LOW-SYMMETRY PHASES OF A CUBIC VECTOR ORDER PARAMETER

A Landau polynomial in the polarization of a cubic crystal yields monoclinic phases from eighth order on and triclinic phases from twelfth order on. Both thresholds follow from the form that the free energy takes when the length of the polarization is held fixed.

1. Premises and conventions

The order parameter is a uniform polarization P, written as p = P/P₀ with components (x, y, z) along the cubic axes. The free-energy density F is a polynomial in p, invariant under the full cubic point group m3̄m and truncated at order 2m. There is no applied field. A phase is a strict local minimum of F: every other p in a neighbourhood has higher F.

Directions are classified by the symmetry they leave, up to cubic operations:

T (tetragonal): [001]
O (orthorhombic): [011]
R (rhombohedral): [111]
M_A: (a, a, b) with 0 < a < b
M_B: (a, a, b) with 0 < b < a
M_C: (0, a, b) with 0 < a < b
Triclinic: three nonzero components with different magnitudes

The three M classes lie in a mirror plane but on no symmetry axis, so they are monoclinic.

2. The invariants

The reflections x → −x, y → −y and z → −z force F to be even in each component. Permutations of the axes force it to be symmetric in x², y², z². By the fundamental theorem of symmetric polynomials, F is therefore a polynomial in

I₁ = x² + y² + z²
I₂ = x²y² + y²z² + z²x²
I₃ = x²y²z²

Let ρ = I₁, and let u₁, u₂, u₃ be the squared components of the unit vector n = p/√ρ, so that u₁ + u₂ + u₃ = 1. Define

s₂ = u₁u₂ + u₂u₃ + u₃u₁ = I₂/ρ²
s₃ = u₁u₂u₃ = I₃/ρ³

On a sphere of fixed ρ, F is a constant plus terms s₂^i s₃^j with 4i + 6j ≤ 2m. The terms that become available are:

order 4: s₂
order 6: s₃
order 8: s₂²
order 10: s₂s₃
order 12: s₂³ and s₃²

Their coefficients may depend on ρ. A strict minimum of F is also a strict minimum on the sphere through it, so a direction excluded on every sphere is excluded altogether.

Conversely, let Φ(n) be a positive function built from a constant and the terms allowed at order 2m, with m ≥ 2. Then

F = F₀[−ρ + ρ^m Φ(n)/m], F₀ > 0

is an invariant polynomial of order 2m, because ρ^m s₂^i s₃^j = ρ^(m−2i−3j) I₂^i I₃^j. For fixed n, setting ∂F/∂ρ = 0 gives

ρ = Φ^(−1/(m−1)), F_min = −F₀(1 − 1/m)Φ^(−1/(m−1)).

This is the unique radial minimum, since F is convex in ρ. F_min increases with Φ, so each strict minimum of Φ over directions gives a phase. A sufficiently large constant in Φ makes it positive without moving its minima. Existence can thus be decided on the unit sphere.

3. Fourth and sixth order

Apart from a constant, the function on the sphere is

f = A s₂ + B s₃,

with B = 0 at fourth order. Each class of direction is examined in turn.

Triclinic. The Jacobian determinant of (I₁, I₂, I₃) with respect to (x, y, z) is

8xyz(x² − y²)(x² − z²)(y² − z²).

It is nonzero at a triclinic direction, so s₂ and s₃ can be varied independently there at fixed ρ. At fixed s₂, f is linear in s₃, and a linear function has no strict minimum at an interior point. Triclinic phases are excluded.

M_C. In the plane x = 0, s₃ = 0 and f = A s₂. Between [001] and [011], s₂ varies strictly monotonically, so f is monotonic or constant. M_C is excluded.

M_A and M_B. Put (u₁, u₂, u₃) = (t, t, 1 − 2t). Then

s₂ = 2t − 3t², s₃ = t² − 2t³,
df/dt = (2 − 6t)(A + Bt).

M_A has 0 < t < 1/3 and M_B has 1/3 < t < 1/2. Stationarity requires A = −Bt. A small change δ of t then changes f, to second order, by

+B(1 − 3t)δ².

Leaving the mirror plane through (t + ε, t − ε, 1 − 2t) changes s₂ by −ε² and s₃ by −(1 − 2t)ε². Hence f changes by

−ε²[A + B(1 − 2t)] = −B(1 − 3t)ε².

The two changes have opposite signs if B ≠ 0, so the point is a saddle. If B = 0, then A = 0 and f is constant. M_A and M_B are excluded.

T, O and R remain. Expansions about these directions give:

T: for u = (p₁, p₂, 1 − p₁ − p₂), Δf = A(p₁ + p₂) to first order in p₁, p₂ ≥ 0. This is a strict minimum if A > 0.

R: for uᵢ = 1/3 + dᵢ with Σdᵢ = 0, Δf = −½(A + B/3)Σdᵢ² to second order. This is a strict minimum if A + B/3 < 0.

O: for u = (δ, 1/2 + ε − δ/2, 1/2 − ε − δ/2), the leading terms are

Δf = −Aε² + (A/2 + B/4)δ.

Here δ is the square of the component leaving the plane, so δ ≥ 0, and ε is linear in the rotation within the plane. This is a strict minimum if −B/2 < A < 0.

At fourth order B = 0. The two terms for O then have opposite signs, or both vanish, so O is excluded: the phases are T for A > 0 and R for A < 0. At sixth order a positive B opens the interval −B/2 < A < 0, and O becomes possible. No monoclinic phase appears at either order.

4. Eighth order: all three monoclinic phases

The new term s₂² permits

Φ = G + C(s₂ − σ)² + B s₃, C > 0.

M_C. Take B > 0 and 0 < σ < 1/4. Both nonconstant terms are nonnegative, and they vanish together when s₃ = 0 and s₂ = σ. These values fix the set {u₁, u₂, u₃} = {0, u, 1 − u} with u(1 − u) = σ. The minimum is therefore an M_C direction, unique up to symmetry.

For the other two classes the range of s₃ at given s₂ is needed. Independent variation of s₂ and s₃ rules out an extremum of s₃ at a triclinic direction. An extremum with all uᵢ > 0 therefore has two equal uᵢ. With r = √(1 − 3s₂), the equal components are t = (1 ∓ r)/3, and

s₃ = (1 − 3r² ± 2r³)/27.

The upper signs belong to M_A and the lower signs to M_B. For 0 < s₂ < 1/3 the M_A value is positive and the larger of the two, so it is the maximum of s₃. If one uᵢ vanishes, s₂ ≤ 1/4; hence for 1/4 < s₂ < 1/3 all uᵢ are positive and the M_B value is the minimum.

Along the curve (t, t, 1 − 2t),

dΦ/dt = (2 − 6t)h(t), h(t) = 2C(2t − 3t² − σ) + Bt.

The function h is a concave quadratic, so it has exactly one root in an interval at whose ends its signs differ.

M_A. Take B = −b with b > 0, 0 < σ < 1/3 and b < 2C(1 − 3σ). Since B is negative, the lowest Φ at each s₂ lies on the M_A curve or at its ends T and R. There h(0) = −2Cσ < 0 and h(1/3) = 2C(1/3 − σ) − b/3 > 0. Thus Φ falls and then rises between T and R, and its global minimum is an M_A direction.

M_B. Take 1/4 < σ < 1/3 and 0 < B < C(4σ − 1). Then h(1/3) > 0 and h(1/2) < 0, while 2 − 6t is negative between R and O. Thus Φ has one minimum on the M_B curve, lower than its value at O. For s₂ ≤ 1/4, Φ is at least G + C(1/4 − σ)², which is its value at O. The global minimum is an M_B direction.

5. Twelfth order: triclinic phases

Through tenth order,

f = A s₂ + B s₃ + C s₂² + D s₂s₃.

At fixed s₂ this is still linear in s₃. The argument of Section 3 therefore excludes triclinic phases at eighth and tenth order as well.

At twelfth order s₃² becomes available. Choose any triclinic direction, let σ and τ be its values of s₂ and s₃, and set

Φ = G + C(s₂ − σ)² + E(s₃ − τ)², with G, C, E > 0.

Both squares vanish when s₂ = σ and s₃ = τ. Together with Σuᵢ = 1, these values fix the uᵢ as the roots of u³ − u² + σu − τ = 0. The minimum is therefore the chosen direction and its cubic equivalents: a triclinic phase.

The phases possible at each truncation are:

order 4: T, R
order 6: T, R, O
orders 8 and 10: T, R, O, M_A, M_B, M_C
order 12: these six and triclinic

6. Numerical illustration: M_A and M_C in a PMN-PT-type model

Consider a model ferroelectric oxide of the PMN-PT kind, with a cubic parent phase and the eighth-order free energy

F = F₀{−I₁ + ¼[I₁⁴ + C(I₂ − σI₁²)² + B I₁I₃]}.

This is the construction of Section 2 with m = 4 and G = 1. The assumed parameters are P₀ = 0.4 C/m², F₀ = 10⁷ J/m³, C = 4 and σ = 0.15. Two assumed values of B are compared, +2 and −2. The results belong to this model.

For B = +2, Section 4 gives M_C. With p along (0, sin θ, cos θ), the condition sin²θ cos²θ = σ yields

θ = ½ arcsin(2√σ) = 25.4°,

measured from [001] towards [011]. Here Φ = 1, so |P| = P₀ = 0.4 C/m².

For B = −b with b = 2, the M_A condition b < 2C(1 − 3σ) holds, since its right side is 4.40. The equation h(t) = 0 becomes

6Ct² − (4C − b)t + 2Cσ = 0.

Its smaller root is the one in the M_A interval:

t = {4C − b − √[(4C − b)² − 48C²σ]}/(12C) = 0.104.

The angle from [001] towards [111] is arccos √(1 − 2t) = 27.2°. The length is |P| = P₀Φ^(−1/6) = 0.4010 C/m².

The values of Φ for the competing directions are:

Direction | B = +2 | B = −2
T [001] | 1.090 | 1.090
O [011] | 1.040 | 1.040
R [111] | 1.209 | 1.060
Monoclinic minimum | 1.000 (M_C) | 0.9855 (M_A)

The monoclinic entry is the lowest in each column. From F_min = −¾F₀Φ^(−1/3), the M_C state lies 2.12 × 10⁵ J/m³ below the tetragonal state, and the M_A state lies 2.49 × 10⁵ J/m³ below it. Reversing the sign of the I₁I₃ coefficient thus moves the polarization from the {100} mirror plane of M_C to the {110} mirror plane of M_A.

This change of mirror plane appears when Φ is plotted against the angle from [001], towards [011] in the {100} plane and towards [111] in the {110} plane, with C = 4 and σ = 0.15 held fixed. The {100} curve is the same for both signs of B, because s₃ = 0 there. Its minimum, M_C, lies below the whole {110} curve for B = +2, whereas for B = −2 the {110} curve dips below it, at M_A.

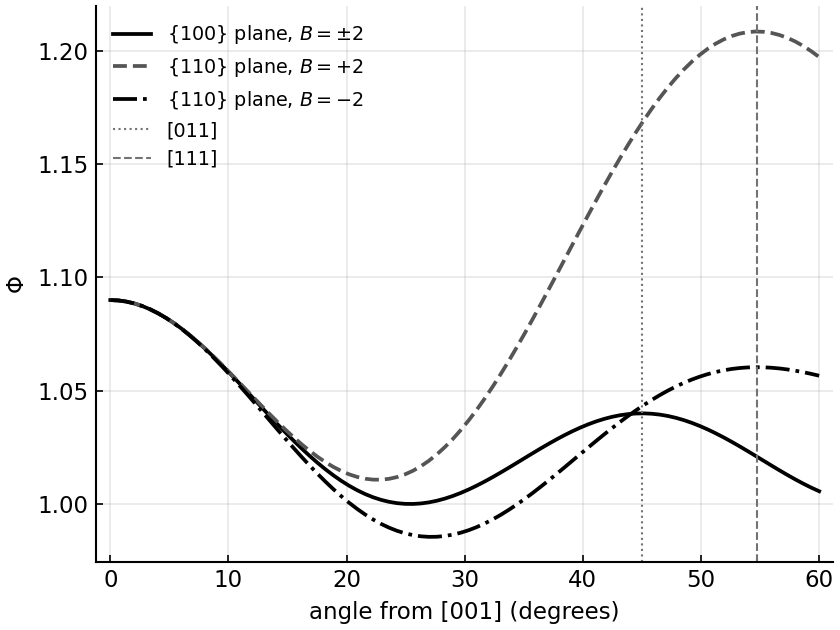

